# A binomial test of nonclassical light with an array of on-off avalanche diodes

## 1. Definitions and premises

I consider an array of $N\ge 2$ avalanche diodes, which I call cells, read out once per gate. The reading is the number $c$ of cells that clicked during the gate, an integer from $0$ to $N$. Angle brackets denote the average over gates, $m=\langle c\rangle$ is the mean number of clicks, and $V=\langle c^2\rangle-m^2$ is their variance. For $0<m<N$ I define

$$Q=\frac{NV}{m(N-m)}-1. \tag{1}$$

I want the sign of $Q$ for classical light, and I derive it from four premises.

**P1, equal division.** The light arrives in one spatial mode. Within a gate it occupies $K$ temporal modes, with creation operators $a_s^\dagger$, $s=1,\dots,K$, and its state is $\rho$. A passive linear splitter, whose other inputs are in the vacuum, divides each of these modes equally among the cells:

$$a_s^\dagger\;\to\;\frac{1}{\sqrt N}\sum_{j=1}^{N}e^{i\theta_j}\,b_{js}^\dagger .$$

Here $b_{js}^\dagger$ creates a photon at cell $j$, and the $\theta_j$ are fixed phases.

**P2, identical on-off cells.** Each photon that reaches a cell triggers an avalanche with probability $\eta$, where $0<\eta\le1$, independently of the other photons. Optical losses common to all cells are included in $\eta$. Each cell also has dark avalanches, independent of the light and Poisson distributed with mean $\nu$ per gate. A cell clicks if it has at least one avalanche, and otherwise it is silent.

**P3, independence.** Given the numbers of photons that reach them, the cells respond independently, so there is no cross-talk. Every cell is armed at the start of every gate and keeps no memory of earlier gates.

**P4, classical light.** I call $\rho$ classical if it is a statistical mixture of coherent states,

$$\rho=\int P(\boldsymbol\alpha)\,|\boldsymbol\alpha\rangle\langle\boldsymbol\alpha|\;d^{2K}\alpha ,$$

in which the Glauber–Sudarshan function $P$ of the amplitudes $\boldsymbol\alpha=(\alpha_1,\dots,\alpha_K)$ is a probability distribution, point masses included. A state without such a representation is nonclassical.

I abbreviate $x=\eta/N$ and $d=e^{-\nu}$. Thus $x$ is the probability that a given incoming photon triggers a given cell, and $d$ is the probability that a cell has no dark avalanche. The next two sections use P1–P3 and hold for any state; P4 enters in Section 4.

## 2. The probability that chosen cells stay silent

I start with $n$ photons in one temporal mode, the state $(a^\dagger)^n|0\rangle/\sqrt{n!}$. I substitute P1 and expand the power by the multinomial theorem. Since $(b^\dagger)^{r}|0\rangle=\sqrt{r!}\,|r\rangle$, the amplitude for finding $n_1,\dots,n_N$ photons at the cells has the squared modulus

$$\Pr(n_1,\dots,n_N\,|\,n)=\frac{n!}{n_1!\cdots n_N!}\,\frac{1}{N^n},\qquad \sum_j n_j=n. \tag{2}$$

This is the distribution of $n$ objects placed independently and uniformly into $N$ boxes. For a number state of several temporal modes, the occupations of the cells are sums of independent multinomial variables with the same box probabilities, so (2) holds with $n$ the total photon number.

The splitter conserves the photon number of each temporal mode, and by P2 the cells respond to photon numbers. Matrix elements of $\rho$ between different number states therefore drop out of the click probabilities. The state enters through the distribution $w_n$ of its total photon number.

Now I choose $k$ cells, say the first $k$. By P2, cell $j$ is silent with probability $d\,(1-\eta)^{n_j}$, and by P3 these probabilities multiply. Averaging the product over (2), again by the multinomial theorem, gives

$$d^k\left[k\,\frac{1-\eta}{N}+\frac{N-k}{N}\right]^n=d^k(1-kx)^n .$$

The probability that all $k$ chosen cells are silent, whatever the other cells do, is then

$$G_k=d^k\sum_{n=0}^{\infty}w_n\,(1-kx)^n, \tag{3}$$

with the convention $0^0=1$. Because (2) is symmetric in the cells, $G_k$ is the same for every choice of $k$ cells.

The $G_k$ fix the whole click distribution. Let $z_j=1$ if cell $j$ is silent and $z_j=0$ if it clicks, so that the mean of a product of $k$ distinct $z_j$ is $G_k$. The event that a given set of $c$ cells clicks while the rest are silent has as its indicator the product of $1-z_j$ over that set and of $z_j$ over the rest. I expand the $c$ brackets, take the mean, and multiply by the number of such sets. The probability of $c$ clicks is

$$C_c=\binom Nc\sum_{l=0}^{c}(-1)^l\binom cl\,G_{N-c+l}. \tag{4}$$

## 3. Mean, variance and Q for any state

The click number is $c=N-\sum_j z_j$. Since $z_j^2=z_j$, each indicator has mean $G_1$ and variance $G_1(1-G_1)$. Two different indicators have the covariance $\langle z_iz_j\rangle-G_1^2=G_2-G_1^2$. The variance of the sum consists of $N$ variances and $N(N-1)$ covariances, so

$$m=N(1-G_1),\qquad V=N\,G_1(1-G_1)+N(N-1)\,(G_2-G_1^2). \tag{5}$$

The condition $0<m<N$ is the same as $0<G_1<1$. From the first relation, $m(N-m)=N^2G_1(1-G_1)$. When I insert (5) in (1), the first term of $V$ contributes $1$, which cancels the $-1$, and what remains is

$$Q=(N-1)\,\frac{G_2-G_1^2}{G_1(1-G_1)}. \tag{6}$$

The fraction is the covariance of two indicators divided by their common variance. Hence $Q$ is $N-1$ times the correlation coefficient of any two cells, and its sign is the sign of $G_2-G_1^2$. From $V\ge0$ in (1) and $G_2\le G_1$ in (6), every state obeys $-1\le Q\le N-1$.

To separate the effect of dark avalanches I write $G_k=d^kg_k$, where $g_k$ is the sum in (3) and does not depend on $\nu$. Then

$$Q=(N-1)\,\frac{g_2-g_1^2}{g_1}\;\frac{d}{1-d\,g_1}.$$

The last factor is positive and increases with $d$. Raising $\nu$ therefore moves a nonzero $Q$ toward zero and leaves its sign unchanged.

## 4. The classical bound

### Coherent states

In a coherent state the photon numbers of the temporal modes are independent Poisson variables with means $|\alpha_s|^2$. Their sum is Poisson distributed with mean $W=\sum_s|\alpha_s|^2$, so $w_n=e^{-W}W^n/n!$. The sum in (3) is an exponential series:

$$G_k=d^k\,e^{-W}e^{W(1-kx)}=q(W)^k,\qquad q(W)=e^{-\nu-xW}. \tag{7}$$

With $G_k=q^k$, the binomial theorem sums (4) to

$$C_c=\binom Nc\,(1-q)^c\,q^{\,N-c}. \tag{8}$$

The clicks follow a binomial law with click probability $1-q$, mean $N(1-q)$ and variance $Nq(1-q)$. Since $G_2=G_1^2$, equation (6) gives $Q=0$ for every intensity, efficiency and dark level with $0<m<N$. This also fixes the meaning of (1): $1+Q$ is the ratio of $V$ to the variance $m(N-m)/N$ of the binomial law with the same mean.

### Mixtures of coherent states

I write $\mathrm E$ and $\mathrm{Var}$ for the mean and variance over the distribution $P$ of P4. The probabilities $w_n$ are linear in $\rho$, so for classical light they are averages of Poisson probabilities. All terms in (3) are nonnegative, and Tonelli's theorem lets me exchange the sum with the average. Equation (7) then gives

$$G_k=\mathrm E\big[q(W)^k\big]. \tag{9}$$

In particular, $G_2-G_1^2=\mathrm E[q^2]-(\mathrm E[q])^2=\mathrm E\big[(q-\mathrm E[q])^2\big]$. This is the mean of a square over a probability distribution, so it is nonnegative, and it is finite because $0\le q\le1$. Substitution in (6) gives the result:

$$\boxed{\;Q=\frac{NV}{m(N-m)}-1=(N-1)\,\frac{\mathrm{Var}(q)}{\mathrm E[q]\,\big(1-\mathrm E[q]\big)}\;\ge\;0\;} \tag{10}$$

for all classical light under P1–P3.

Equality requires $q$ to take a single value with probability one. Because $x>0$, the function $q(W)$ is strictly decreasing, so among classical states $Q=0$ holds precisely when $W$ does not fluctuate. This covers a coherent state and any mixture of coherent states with the same $W$, such as one with a random phase.

The contrapositive of (10) is the test. **If P1–P3 hold and $Q<0$, the light has no nonnegative $P$ distribution and is nonclassical.** The test is evaluated from $N$, $m$ and $V$, without values for $\eta$ or $\nu$. I made no expansion in the intensity, so it holds at any degree of saturation short of $m=N$.

## 5. What the test detects

For a state of definite photon number $n\ge1$, equation (3) has a single term, $G_k=d^k(1-kx)^n$, and

$$G_2-G_1^2=d^2\Big[(1-2x)^n-(1-2x+x^2)^n\Big]. \tag{11}$$

From $N\ge2$ and $\eta\le1$ I have $0\le1-2x<1-2x+x^2$. The bracket is therefore negative, and every such state has $Q<0$ at any nonzero efficiency and any finite dark level. For one photon and $\nu=0$, the numerator of the fraction in (6) is $-x^2$ and its denominator is $x(1-x)$, so

$$Q=-\frac{(N-1)\,x}{1-x}=-\frac{\eta\,(N-1)}{N-\eta}. \tag{12}$$

At $\eta=1$ this reaches the lower limit $Q=-1$.

The converse of the test is false, as a counterexample shows. I take a mixture of the vacuum, with weight $1-\lambda$, and a two-photon state, with weight $\lambda>0$. It has $w_2>0$ and $w_3=0$. A classical state with $w_2>0$ must give weight to $W>0$ and then has $w_3>0$, so this mixture is nonclassical. Equation (3) gives $g_1=1-\lambda x(2-x)$ and $g_2=1-4\lambda x(1-x)$, and hence

$$G_2-G_1^2=d^2\,\lambda x^2\,\big[\,2-\lambda(2-x)^2\,\big].$$

For $\lambda\le1/2$ this is positive, because $(2-x)^2<4$. A value $Q\ge0$ thus leaves open whether the light is classical.

## 6. Relation to the Poisson reference

I next compare $Q$ with the quantity $V/m-1$, which measures the click variance against a Poisson law of the same mean. Solving (1) for $V$ and dividing by $m$ gives

$$\frac Vm-1=(1+Q)\Big(1-\frac mN\Big)-1. \tag{13}$$

For a coherent state the right side is $-m/N$. Classical light can therefore produce clicks with a variance below their mean, and $V<m$ is no certificate of nonclassicality for this array.

The two references merge when $N$ grows at a fixed state and fixed $\eta$. I set $\nu=0$ and assume that the photon number has a positive mean $\bar n$ and a finite second factorial moment $f_2=\sum_n n(n-1)w_n$. Taylor's theorem applied to (3) gives

$$G_k=1-kx\,\bar n+\tfrac12k^2x^2f_2+o(x^2).$$

It follows that $G_2-G_1^2=x^2(f_2-\bar n^2)+o(x^2)$ and $G_1(1-G_1)=x\bar n+o(x)$. Since $(N-1)x\to\eta$, equation (6) tends to

$$\lim_{N\to\infty}Q=\eta\,\frac{f_2-\bar n^2}{\bar n}=\eta\left[\frac{(\Delta n)^2}{\bar n}-1\right], \tag{14}$$

where $(\Delta n)^2=f_2+\bar n-\bar n^2$ is the variance of the photon number. The bracket is the Mandel parameter of the incoming light.

## 7. Pseudothermal light

My model of the source is a laser beam scattered by a rotating diffuser, followed by a filter that passes one spatial mode into the splitter of P1. I assume that the amplitude $\alpha$ of this mode is constant within a gate, so that $K=1$, and that it is drawn independently for each gate from a circular complex Gaussian distribution:

$$P(\alpha)=\frac{1}{\pi\bar n}\,e^{-|\alpha|^2/\bar n}.$$

This is a probability density, so the light is classical by P4. Integration over the phase of $\alpha$ leaves the density $e^{-W/\bar n}/\bar n$ for $W=|\alpha|^2$. I define $\mu=\eta\bar n/N$, the mean number of triggering photons per cell and gate, and substitute $t=W/\bar n$. Then $q=d\,e^{-\mu t}$, and (9) becomes

$$G_k=d^k\int_0^\infty e^{-(1+k\mu)t}\,dt=\frac{d^k}{1+k\mu}. \tag{15}$$

The two combinations that enter (6) are

$$G_2-G_1^2=\frac{d^2\mu^2}{(1+2\mu)(1+\mu)^2},\qquad G_1(1-G_1)=\frac{d\,(1+\mu-d)}{(1+\mu)^2}.$$

With (5) and (6) they give

$$m=N\,\frac{1+\mu-d}{1+\mu},\qquad Q=\frac{(N-1)\,d\,\mu^2}{(1+2\mu)(1+\mu-d)}. \tag{16}$$

For every $\mu>0$ this $Q$ is strictly positive, as (10) requires for a fluctuating $W$. Without dark avalanches, $d=1$ and

$$m=\frac{N\mu}{1+\mu},\qquad Q=\frac{(N-1)\,\mu}{1+2\mu}. \tag{17}$$

In that case $Q$ rises monotonically with $\mu$, from zero toward $(N-1)/2$.

I can check (17) against the full distribution. Averaging (8) with $\nu=0$ and substituting $u=e^{-\mu t}$ gives Euler's beta integral $B$:

$$C_c=\binom Nc\frac1\mu\int_0^1u^{\,N-c+1/\mu-1}(1-u)^c\,du=\binom Nc\,\frac{B(N-c+1/\mu,\;c+1)}{\mu}.$$

At $\mu=1$ the beta function equals $(N-c)!\,c!/(N+1)!$, so $C_c=1/(N+1)$ for every $c$. This uniform distribution has $m=N/2$ and $V=N(N+2)/12$. Definition (1) then gives $Q=(N-1)/3$, in agreement with (17).

Inserting (17) in (13), still for $\nu=0$, I find

$$\frac Vm-1=\frac{\mu\,(N-2-2\mu)}{(1+\mu)(1+2\mu)}. \tag{18}$$

For $\mu>(N-2)/2$ the clicks of pseudothermal light thus have a variance below their mean, while $Q$ stays positive.

## 8. Equal lighting must hold in every gate

To find out what P1 contributes, I now let a classical field occupy several spatial modes, and I let the cells differ. P3 is kept. In a given gate, cell $j$ receives a coherent state with mean photon number $W_j$, and the set of $W_j$ is drawn from a probability distribution. The Poisson sum that led to (7), applied to one cell, gives the click probability $p_j=1-e^{-\nu_j-\eta_jW_j}$. For given $W_j$ the cells click independently, because the coherent state is a product state over the cells.

I define the mean and the spread across the array within one gate,

$$\bar p=\frac1N\sum_jp_j,\qquad \sigma^2=\frac1N\sum_j(p_j-\bar p)^2,$$

and I put $f=\mathrm E[\bar p]=m/N$. For given $p_j$, the click number has mean $N\bar p$ and variance $\sum_jp_j(1-p_j)=N\bar p(1-\bar p)-N\sigma^2$. The law of total variance adds the mean of this conditional variance to the variance of the conditional mean. With $\mathrm E[\bar p(1-\bar p)]=f(1-f)-\mathrm{Var}(\bar p)$, it gives

$$V=Nf(1-f)+N(N-1)\,\mathrm{Var}(\bar p)-N\,\mathrm E[\sigma^2].$$

Definition (1) turns this into

$$Q=\frac{(N-1)\,\mathrm{Var}(\bar p)-\mathrm E[\sigma^2]}{f(1-f)}. \tag{19}$$

If all $p_j$ are equal in every gate, then $\sigma=0$ and I recover (10). Otherwise the spread contributes a negative term, and I draw three consequences from it.

First, steady light with unequal $p_j$ has $\mathrm{Var}(\bar p)=0$ and $\sigma>0$. It gives $Q<0$ although it is classical.

Second, equal lighting on average does not rescue the bound. Suppose that there are no dark avalanches and that in each gate a coherent pulse falls on one cell, chosen uniformly at random, and makes it click with probability $p$. All cells have the same mean illumination. Here $\bar p=p/N$ is constant and $\sigma^2=p^2(N-1)/N^2$, so (19) gives $Q=-p(N-1)/(N-p)$. This classical source reproduces the single-photon value (12) with $p$ in place of $\eta$.

Third, suppose that each cell sees its own speckle of the diffuser, so that the $p_j$ are independent and identically distributed with variance $v$. Then $\mathrm{Var}(\bar p)=v/N$ and $\mathrm E[\sigma^2]=v(N-1)/N$. The two terms of (19) cancel, and $Q=0$ however strongly each speckle fluctuates. The positive value in (16) comes from the intensity fluctuation that the cells share.

A test survives if the imbalance is bounded. I assume $\sigma\le\varepsilon\bar p$ in every gate, with $\varepsilon^2\le N-1$. Then $\mathrm E[\sigma^2]\le\varepsilon^2\big[f^2+\mathrm{Var}(\bar p)\big]$, and the numerator of (19) is at least $(N-1-\varepsilon^2)\,\mathrm{Var}(\bar p)-\varepsilon^2f^2$. The first of these terms is nonnegative, so classical light obeys

$$Q\ge-\,\varepsilon^2\,\frac{m}{N-m}. \tag{20}$$

Steady light with $\sigma=\varepsilon\bar p$ attains this limit. Under the assumed bound on the imbalance, nonclassicality is certified when $Q$ lies below the right side of (20).

## 9. A finite number of gates

I return to P1–P3 and take $R$ independent gates with the same state. The estimate $\hat Q$ is (1) evaluated with the sample mean and the sample variance. For $V>0$ the derivatives of (1) are

$$\frac{\partial Q}{\partial V}=\frac{1+Q}{V},\qquad \frac{\partial Q}{\partial m}=-(1+Q)\,\frac{N-2m}{m(N-m)}.$$

The sample variance equals the sample average of $(c-m)^2$ minus the squared error of the sample mean, and the latter is of order $1/R$. To order $R^{-1/2}$, the error $\hat Q-Q$ is therefore the sample average of

$$\varphi(c)=(1+Q)\left[\frac{(c-m)^2-V}{V}-\frac{(N-2m)(c-m)}{m(N-m)}\right]. \tag{21}$$

This function is bounded and has zero mean. By the central limit theorem, $\hat Q$ is asymptotically normal about $Q$ for large $R$, with the standard error

$$\delta Q=\Big[\frac1R\sum_{c=0}^{N}C_c\,\varphi(c)^2\Big]^{1/2}. \tag{22}$$

For a coherent state I can do the sum in closed form. With $p=1-q$, the binomial law (8) has $V=Npq$, third central moment $V(1-2p)$ and fourth central moment $3(Npq)^2+Npq\,(1-6pq)$. Equation (21) reduces to $\varphi=[(c-m)^2-V-(1-2p)(c-m)]/V$. Squaring, averaging and using $(1-2p)^2=1-4pq$, I obtain

$$\langle\varphi^2\rangle=\frac{2V^2+V(1-6pq)-V(1-4pq)}{V^2}=2-\frac2N .$$

The asymptotic standard error for a coherent state is thus independent of the intensity:

$$\delta Q=\sqrt{\frac{2(N-1)}{NR}}. \tag{23}$$

## 10. Numerical illustration: a rotating diffuser and 16 diodes

I take $N=$ 16 cells, pseudothermal light with a mean of $\bar n=$ 16 photons per gate, and $R=$ 10000 gates. I assume an efficiency $\eta=$ 0.5 and a dark mean $\nu=$ 0.001 per cell and gate. These two are parameters of a model array, and the results below belong to that model.

The mean number of triggering photons per cell is $\mu=$ 0.500. Equation (15) gives $G_1=$ 0.6660 and $G_2=$ 0.4990, which exceeds $G_1^2=$ 0.4436. From (5) the mean click number is $m=$ 5.344 and the variance is $V=$ 16.87. A binomial law with this mean has the variance 3.559, so (1) gives $Q=$ 3.74, as does the closed form (16). The correlation coefficient of two cells is 0.249.

For comparison I send a coherent state and a number state with the same mean photon number onto the same array. Their $G_k$ follow from (7) and from (3), and the standard errors follow from (4) and (21)–(23).

| Light | $m$ | $V$ | $V/m-1$ | $Q$ | $\delta Q$ |
|---|---|---|---|---|---|
| Pseudothermal | 5.34 | 16.9 | 2.16 | 3.74 | 0.050 |
| Coherent | 6.31 | 3.82 | −0.394 | 0 | 0.014 |
| Number state | 6.38 | 2.40 | −0.623 | −0.373 | 0.0087 |

The pseudothermal value lies 75 standard errors above zero, and the number-state value lies 43 standard errors below zero. The column $V/m-1$ is negative for the coherent state as well as for the number state, whereas $Q$ is negative for the number state alone.

If I allow an assumed imbalance $\varepsilon=$ 0.05, the classical limit (20) at the mean click number of the last row moves from zero to −0.0017. The number-state value remains below this limit by more than five standard errors.

If I instead give each cell its own independent speckle with the same mean intensity, $m$ stays at 5.34, the variance falls to the binomial value 3.56, and $Q=0$ by Section 8.

Finally I return to the single shared mode and raise the pseudothermal mean to $\bar n=$ 320, so that $\mu=$ 10. Equations (16) and (13) give $m=$ 14.5 and $V/m-1=$ −0.261, a click variance below the mean from a classical source. The binomial parameter is $Q=$ 7.14, positive as (10) requires.

Only the number state takes $Q$ below zero, whereas $V/m-1$ is negative for coherent light throughout and turns negative for pseudothermal light near $\bar n=$ 220, where $\mu\approx(N-2)/2$. I plot these quantities against $\bar n$ at fixed $N=$ 16, $\eta=$ 0.5 and $\nu=$ 0.001; the number-state curve has meaning at integer $\bar n$. As the array saturates, the pseudothermal $Q$ levels off and the number-state $Q$ approaches zero from below, but neither changes sign.

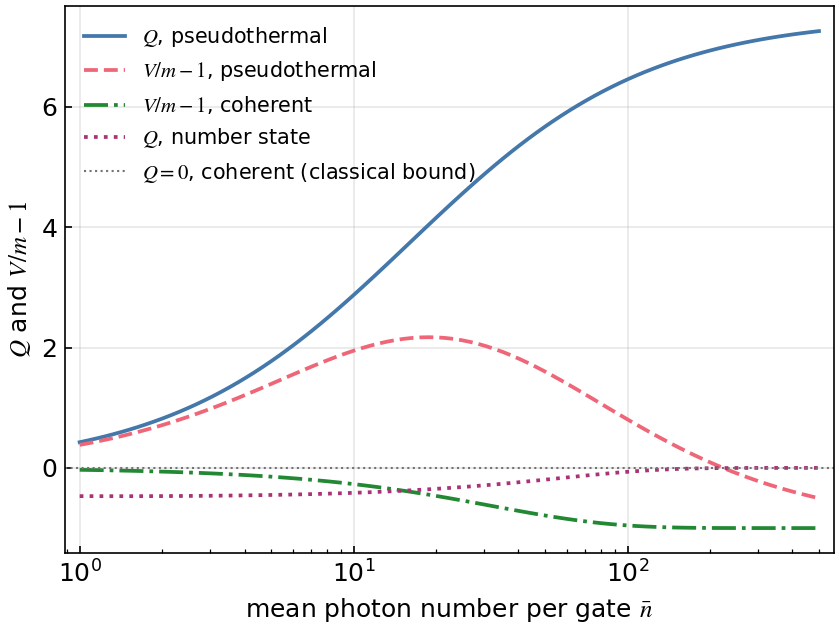

